# Thermal energy floor of charge-domain dot products

A column of $N$ equal capacitors $C$ forms a dot product by charge sharing. Its energy requirement follows from one criterion: the thermal variance of the output must not exceed the quantisation variance of a $B$-bit converter.

## Model and conventions

- Capacitor $i$ is charged to $p_iV$, where $0\le p_i\le 1$ encodes one product. It is then isolated and joined to a common line.
- The line has capacitance $C_p=Nc$, with $c$ the wiring capacitance per row. It is reset to zero and isolated before sharing.
- Switches are resistive, at temperature $T$, and inject no charge on opening.
- The readout responds to total charge, so noise that merely moves charge between the joined capacitors does not enter.
- The converter range equals the output full scale. Its error is uniform over one step and uncorrelated with the thermal noise.
- $E=NCV^2$ is the energy drawn from a supply at $V$ when all $N$ capacitors charge from zero to $V$. Half of it is stored.

## Dimensional analysis

The required energy can depend on $kT$, $V$, $C_p$ and the pure numbers $N$ and $B$. Hence

$$\frac{E}{kT}=f\!\left(N,B,\frac{C_pV^2}{kT}\right).$$

For $C_p=0$ the last argument is zero, so $E$ is proportional to $kT$ and independent of $V$. The dependence on $N$ and $B$ needs the noise calculation.

## From noise to energy

Equipartition gives each isolated capacitor a charge variance $kTC$, and the line $kTC_p$. These independent charges add. Dividing the total charge by $NC+C_p$ gives the output variance and full scale:

$$\sigma_T^2=\frac{kT}{NC+C_p},\qquad U=\frac{NC}{NC+C_p}V.$$

A step $U/2^B$ has quantisation variance $\sigma_q^2=U^2/(12\cdot4^B)$. With

$$E_0=12kT\,4^B,\qquad E_p=C_pV^2=NcV^2,$$

the variance ratio is

$$r=\frac{\sigma_T^2}{\sigma_q^2}=\frac{E_0(E+E_p)}{E^2}.$$

This ratio falls as $E$ rises, so $r\le1$ requires $E$ to be at least the positive root of $E^2=E_0(E+E_p)$:

$$E=\frac{E_0}{2}\left(1+\sqrt{1+4x}\right),\qquad x=\frac{E_p}{E_0}.$$

At $C_p=0$ this becomes

$$\boxed{NCV^2=12kT\,4^B,\qquad \frac{E}{N}=\frac{12kT\,4^B}{N}}$$

per multiply-accumulate. Since the root increases with $x$, line capacitance raises the requirement above this floor.

## Small and large line loading

Expanding the square root gives

$$E=E_0+E_p-\frac{E_p^2}{E_0}+\cdots\quad(x\ll1),$$

$$E=\sqrt{E_0E_p}+\frac{E_0}{2}+\frac{E_0}{8\sqrt{x}}+\cdots\quad(x\gg1).$$

The leading terms meet at $x=1$, where the full result is $E=E_0(1+\sqrt5)/2$.

Dividing by $N$ at fixed $c$ gives the cost per operation. For small $N$ it is $E_0/N+cV^2$; for large $N$ it is $\sqrt{E_0cV^2/N}+E_0/(2N)$. Lengthening the column therefore lowers the cost first as $1/N$, then as $1/\sqrt N$.

## Crossovers for the convolution array

Take $N=$ 2304 rows, $T=$ 350 K and $B=$ 8 bits. The model assumes $V=$ 0.8 V and $c=$ 0.1 fF per row. Each line below varies one parameter and holds the others at these values; $B$ and $N$ are treated as continuous.

| Parameter | Leading law for $x\ll1$ | Leading law for $x\gg1$ | Crossover | Value |
|---|---|---|---|---|
| $B$ | $E\propto4^B$ (large $B$) | $E\propto2^B$ (small $B$) | $\frac12\log_2[NcV^2/(12kT)]$ | 10.6 bits |
| $T$ | $E\propto T$ (high $T$) | $E\propto\sqrt T$ (low $T$) | $NcV^2/(12k\,4^B)$ | 38.8 times the set temperature |
| $V$ | $E$ constant (low $V$) | $E\propto V$ (high $V$) | $\sqrt{E_0/(Nc)}$ | 0.128 V |
| $N$ | $E/N\propto1/N$ (small $N$) | $E/N\propto1/\sqrt N$ (large $N$) | $E_0/(cV^2)$ | 59.4 rows |
| $c$ | $E$ constant (small $c$) | $E\propto\sqrt c$ (large $c$) | $E_0/(NV^2)$ | 0.00258 fF |

The energies are:

| Quantity | Whole column | Per multiply-accumulate |
|---|---|---|
| Floor, $C_p=0$ | 3.80 fJ | 0.00165 fJ |
| With the assumed line | 25.65 fJ | 0.0111 fJ |

Here $x=$ 38.8, so the array lies on the large-$x$ side. The first two terms of that expansion give 25.57 fJ for the column. The capacitor that meets the criterion is $C=E/(NV^2)=$ 0.0174 fF with the line, and 0.00258 fF without it.

The cost per multiply-accumulate follows the $1/N$ floor in short columns and bends towards the slower $1/\sqrt N$ law around the crossover at 59.4 rows. The plot shows the full result for $E/N$ and both leading laws against $N$, with $T=$ 350 K, $B=$ 8 bits, $V=$ 0.8 V and $c=$ 0.1 fF per row held fixed.

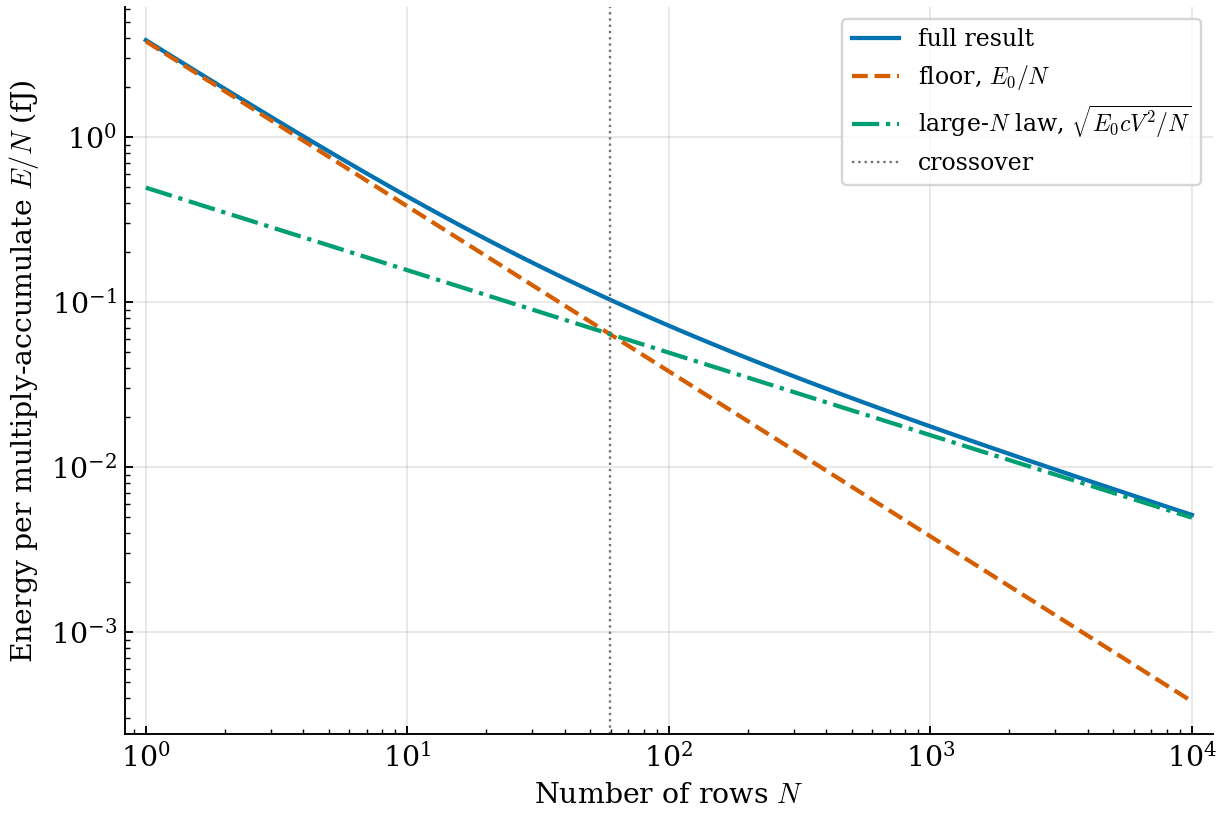

## Resolution on either side of the criterion

The total error variance is $\sigma_q^2(1+r)$. Define the effective resolution as that of a noiseless uniform converter with the same range and error variance. The loss in bits is

$$L=\frac12\log_2(1+r).$$

Its two regimes are

$$L=\frac{r}{2\ln2}+\cdots\quad(r\ll1),\qquad L=\frac12\log_2r+\frac{1}{2r\ln2}+\cdots\quad(r\gg1).$$

At the crossover $r=1$ the loss is half a bit. The array designed exactly to the criterion thus has an effective resolution of 7.5 bits.

For $C_p=0$, $r=E_0/E$. Spending energy well above $E_0$ makes the remaining loss fall as $1/E$; well below $E_0$, each fourfold reduction in energy costs one further bit to leading order.